# Residual fluorine at the chlorine titration endpoint behind a recombining bend

## Statement

Fluorine atoms that survive a steel bend are titrated by $\mathrm{F+Cl_2\to FCl+Cl}$, with rate coefficient $k$. At the endpoint, defined by equal initial densities $n_0$ of F and Cl₂, the unreacted F fraction after time $t$ is

$$r=\frac{1}{1+x},\qquad x=kn_0t.$$

A residual $r<d$, with $0<d<1$, requires

$$t>t_d=\frac{1-d}{d\,k\,n_0}.$$

**How does $r$ respond when the source density, titration length, wall loss or flow speed is doubled?** If the bend transmits less than a quarter of the atoms, $r$ rises with wall loss and falls in the other three cases.

## Premises

The reactants are dilute in a steady, isothermal plug flow of speed $u$, without axial diffusion. Atoms enter the bend, of length $\ell$, at the source density $n_s$ and recombine on its wall with first-order rate constant $k_w$. Chlorine mixes instantly at the bend exit, leaving $u$ unchanged. In the following titration section, of length $L$, the walls are inert and the titration is the sole reaction. Each change alters one parameter, and the chlorine feed is then reset to the endpoint.

## Proof

Along the bend coordinate $z$, the F density obeys $u\,\mathrm dn/\mathrm dz=-k_wn$, so

$$n_0=n_se^{-b},\qquad b=k_w\ell/u.$$

Each titration event removes one F and one Cl₂, so their densities stay equal and $\mathrm dn/\mathrm dt=-kn^2$. Integration gives $1/n=1/n_0+kt$, hence $r=n/n_0=1/(1+x)$. The condition $r<d$ becomes $x>(1-d)/d$, that is, $t>t_d$. With $t=L/u$,

$$x=\frac{kn_sL}{u}\,e^{-k_w\ell/u}.$$

## Response by reasoning

A change that multiplies $x$ by $f$ multiplies $r$ by $(1+x)/(1+fx)$. The residual therefore falls when $f>1$.

- **Source density doubled:** $f=2$, and $t_d$ halves. The fraction $r$ falls by less than half, while the leftover density $n=1/(1/n_0+kt)$ rises.
- **Titration length doubled:** again $f=2$, but $t_d$ is unchanged.
- **Wall loss doubled:** $f=e^{-b}$, so $r$ rises and $t_d$ grows by the factor $e^b$.
- **Speed doubled:** $t$ halves, but $n_0$ grows by $e^{b/2}$, so $f=e^{b/2}/2$. The residual falls when $e^{-b}<1/4$.

For a general speed change, $\partial\ln x/\partial\ln u=b-1$. The residual thus falls with speed while $b>1$ and rises once $b<1$. Its minimum lies at $u_*=k_w\ell$.

## Response by calculation

Take a model with the assumed values $k$ = 1 × 10⁻¹⁰ cm³/s, $n_s$ = 1 × 10¹⁴ cm⁻³, $k_w$ = 400 s⁻¹, $\ell$ = 20 cm, $L$ = 40 cm and $u$ = 20 m/s. The target is $d$ = 0.1. Then $b$ = 4, the bend transmits 1.83 % of the atoms, $n_0$ = 1.83 × 10¹² cm⁻³ and $x$ = 3.66.

| Change | $f$ | $r$ | Relative change of $r$ (%) | $t$ (ms) | $t_d$ (ms) |
|---|---|---|---|---|---|
| None | 1 | 0.214 | 0 | 20 | 49.1 |
| $2n_s$ | 2 | 0.120 | −44.0 | 20 | 24.6 |
| $2L$ | 2 | 0.120 | −44.0 | 40 | 49.1 |
| $2k_w$ | 0.0183 | 0.937 | +337 | 20 | 2680 |
| $2u$ | 3.69 | 0.0688 | −67.9 | 10 | 6.65 |
| $4u$ | 5.02 | 0.0516 | −76.0 | 5 | 2.45 |
| $8u$ | 4.14 | 0.0619 | −71.1 | 2.50 | 1.48 |

Of the four doublings in this model, that of the speed meets the target and the other three miss it. Quadrupling the speed reaches the minimum at $u_*$ = 80 m/s. Beyond it, the loss of reaction time outweighs the gain in surviving atoms, and the residual rises again.

Compared with the reference model, doubling $n_s$ or $L$ lowers the residual at every speed and doubling $k_w$ raises it, as the plot of $r$ against $u$ shows with the other parameters held at their assumed values. The lower curve keeps its minimum at $u_*$ = 80 m/s. Doubled wall loss moves the minimum to 160 m/s, where $r$ = 0.098 only just meets the target $d$ = 0.1.

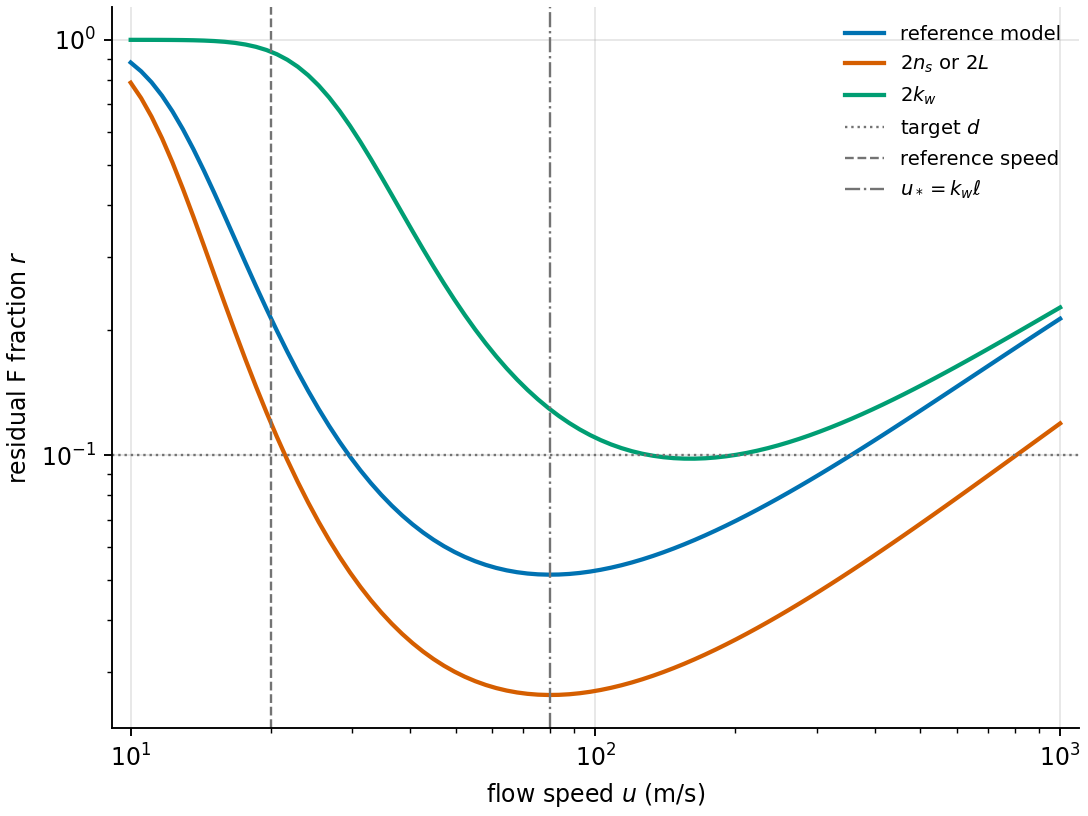

